# Algebraic drain-induced barrier lowering over an unconfined buffer

Take a gate of length $L$ on a buffer that fills the half-space $y>0$, with $y$ the depth and $x$ pointing from source to drain. The gate occupies $0<x<L$. Let $\varphi$ be the drain-induced potential, which is the difference between two bias states that differ in drain voltage alone. The premises are:

- The structure does not vary along the gate width.
- The buffer has one scalar permittivity, and its charge is the same in both states. The charge then cancels in the difference, and $\nabla^2\varphi=0$.
- The surface value of $\varphi$ is 0 for $x<L$ and $V$ for $x>L$, and $\varphi$ stays bounded.

An electron's potential energy falls by $q\varphi$, where $q>0$ is the elementary charge. The ratio $\varphi/V$ therefore measures the barrier lowering per volt.

## Dimensional analysis

At mid-gate, $x=L/2$, the available quantities are $V$, $L$, $y$ and the permittivity. Laplace's equation in a homogeneous medium does not contain the permittivity. It is linear, so $\varphi$ is proportional to $V$, and the two lengths can enter through their ratio alone:

$$\varphi = V f(t),\qquad t=\frac{2y}{L}.$$

The charge-free problem thus has no voltage scale, and its one crossover lies where $y$ is comparable with $L$.

## The function $f$

The function $\arctan[(x-L)/y]$ is harmonic. As $y\to0$ it tends to $-\pi/2$ left of the drain edge and to $+\pi/2$ right of it. The bounded solution is therefore

$$\varphi(x,y)=V\left[\frac12+\frac1\pi\arctan\frac{x-L}{y}\right].$$

Setting $x=L/2$ and using $\arctan t+\arctan(1/t)=\pi/2$ for $t>0$ gives

$$\boxed{\varphi=\frac V\pi\arctan\frac{2y}{L}}$$

## Shallow and deep, long and short

For $y\ll L$, which is the long-gate regime,

$$\varphi=\frac{2Vy}{\pi L}\left[1-\frac{4y^2}{3L^2}+\dots\right].$$

For $y\gg L$, the short-gate regime,

$$\varphi=\frac V2-\frac{VL}{2\pi y}+\dots$$

The leading asymptotes, $2Vy/(\pi L)$ and $V/2$, meet at $y=\pi L/4$. At $y=L/2$ the potential equals $V/4$.

The local exponent of the gate-length scaling is

$$\frac{d\ln\varphi}{d\ln L}=-\frac{t}{(1+t^2)\arctan t}=-1+\frac{2t^2}{3}+\dots$$

It equals $-2/\pi$ at $L=2y$ and tends to 0 for a very short gate. In the long-gate regime, doubling $L$ halves the barrier lowering: the law is a power, not an exponential.

## Spreading the drain step

Now let the surface potential rise linearly from 0 to $V$ over a distance $d$ beyond the drain edge. This ramp is a superposition of small steps at distances $L/2+s$ from mid-gate, with $0<s<d$:

$$\varphi=\frac{V}{\pi d}\int_0^d\arctan\frac{y}{L/2+s}\,ds.$$

To first order in $y$ the integral is elementary:

$$\varphi\simeq\frac{Vy}{\pi d}\ln\left(1+\frac{2d}{L}\right)=\frac{2Vy}{\pi L}\,\frac{\ln(1+b)}{b},\qquad b=\frac{2d}{L}.$$

- **Short ramp, $d\ll L$:** the factor is $1-d/L+\dots$, and the sharp-step law returns.
- **Long ramp, $d\gg L$:** $\varphi\simeq (Vy/\pi d)\,[\ln(2d/L)+L/(2d)]$. The gate length now enters through a logarithm at leading order.

The factor is one half at $d=1.26\,L$, which marks the crossover.

## Adding confinement

Put an equipotential plane with $\varphi=0$ at depth $D$, and return to the sharp step. Write $u=x-L$. Adding the solution to its mirror image in $u$ gives a surface potential $V$ everywhere, hence

$$\varphi(u,y)+\varphi(-u,y)=V(1-y/D).$$

On the line $u=0$ the potential is therefore $V(1-y/D)/2$. Its sine coefficients are $V/(n\pi)$, and each sine decays towards the source as $e^{n\pi u/D}$. At mid-gate, $u=-L/2$:

$$\varphi=\frac V\pi\sum_{n=1}^{\infty}\frac1n\,e^{-n\pi L/(2D)}\sin\frac{n\pi y}{D}.$$

To first order in $y$ this is a geometric series:

$$\varphi\simeq\frac{2Vy}{\pi L}\,\frac{a}{e^a-1},\qquad a=\frac{\pi L}{2D}.$$

- **Distant plane, $D\gg L$:** the factor is $1-\pi L/(4D)+\dots$, so the algebraic law returns.
- **Near plane, $D\ll L$:** $\varphi\simeq(Vy/D)\,e^{-a}(1+e^{-a})$. Doubling $L$ squares the exponential factor $e^{-a}$.

The factor is one half at $D=1.25\,L$. Exponential scaling thus comes from the length $D$, which the unconfined buffer lacks.

The plot below shows the mid-gate potential against gate length for a sharp step $V=$ 100 V at depth $y=$ 50 nm, without confinement and with an assumed equipotential plane at $D=$ 200 nm. On the logarithmic axes the unconfined curve levels off for short gates and joins the straight line of the long-gate law for long ones. The confined curve bends away and falls ever more steeply.

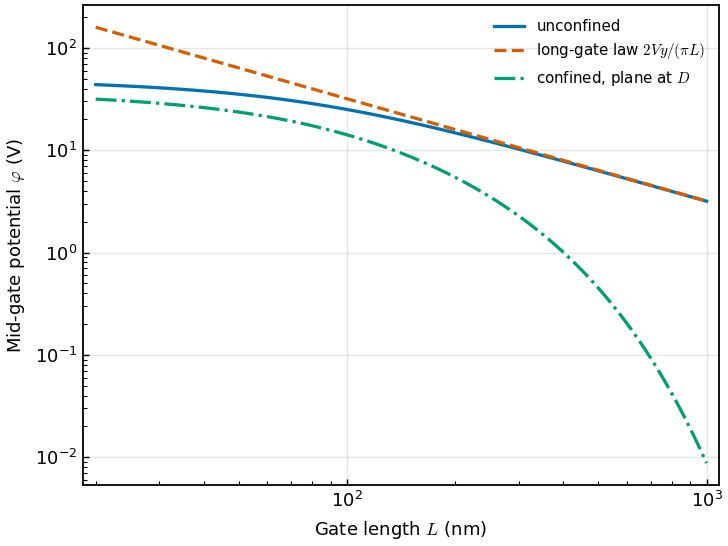

## What fixed compensation charge adds

Charge supplies the missing voltage scale. Let ionised acceptors of density $N$ fill $0<y<w$, with no charge and no vertical field from them below $w$. Let their charge be independent of the drain voltage, and take the surface under the gate as the zero of potential. With permittivity $\varepsilon$, the total potential below mid-gate for $y<w$ is

$$\phi=\frac V\pi\arctan\frac{2y}{L}-\frac{qN}{\varepsilon}\left(wy-\frac{y^2}{2}\right).$$

At $V=0$ an electron moving down from the surface meets a barrier $qB_0$, with $B_0=qNw^2/(2\varepsilon)$. A barrier remains as long as the slope $d\phi/dy$ at the surface is negative, that is, for $V<V_c$ with

$$V_c=\frac{\pi qNwL}{2\varepsilon}.$$

At $V=V_c$ the slope at depth $y$ is

$$\frac{d\phi}{dy}=\frac{qNy}{\varepsilon}\left[1-\frac{4wy}{L^2+4y^2}\right].$$

Since $(L-2y)^2\ge0$, the second term in the bracket is at most $w/L$. For $w<L$ the slope is positive at every depth $0<y<w$, and a larger $V$ raises it further. The barrier therefore vanishes at $V_c$.

For $w\ll L$ the arctangent may be linearised, and the barrier height below $V_c$ is $qB$ with

$$B=B_0\left(1-\frac{V}{V_c}\right)^2=B_0-\frac{2w}{\pi L}V+\dots$$

The small-voltage term is the algebraic law evaluated at depth $w$. Near $V_c$ the barrier closes quadratically. At fixed $V$, the acceptor sheet density needed to reach the threshold is

$$(Nw)_c=\frac{2\varepsilon V}{\pi qL}.$$

## Numbers for a GaN switch

Take $L=$ 1000 nm, a drain-side step $V=$ 100 V and a depth $y=$ 50 nm. The charge-free formula gives $\varphi=$ 3.17 V, or 31.7 mV per volt. The linear law gives 3.18 V, which is 0.33 % higher.

With an assumed ramp length $d=$ 2000 nm, the ramp integral gives 1.28 V.

For comparison, an assumed equipotential plane at $D=$ 200 nm gives the last column below. The depth and the sharp step are unchanged.

| Gate length (nm) | Unconfined $\varphi$ (V) | Confined $\varphi$ (V) |
|---|---|---|
| 1000 | 3.17 | 0.00874 |
| 2000 | 1.59 | 3.39 × 10⁻⁶ |
| 4000 | 0.796 | 5.11 × 10⁻¹³ |

For the lightly compensated buffer, assume $N=$ 10¹⁶ cm⁻³ and $w=$ 300 nm. The scalar relative permittivity is set to 10.4, the compiled static value for GaN along the c axis at 300 K (Ioffe Institute). Then:

- the barrier at $V=0$ is 0.783 eV;
- it vanishes at $V_c=$ 8.20 V, which is below the applied step, so this model has no barrier left at mid-gate;
- at the applied step the threshold sheet density is 3.66 × 10¹² cm⁻², against 3.00 × 10¹¹ cm⁻² present;
- with $N$ and $w$ kept, moving the threshold up to the applied step takes a gate 12.2 times as long.

The last factor follows from $V_c\propto L$: in an unconfined buffer with fixed acceptor charge and a sharp drain step, the gate length that preserves the barrier grows in proportion to the voltage.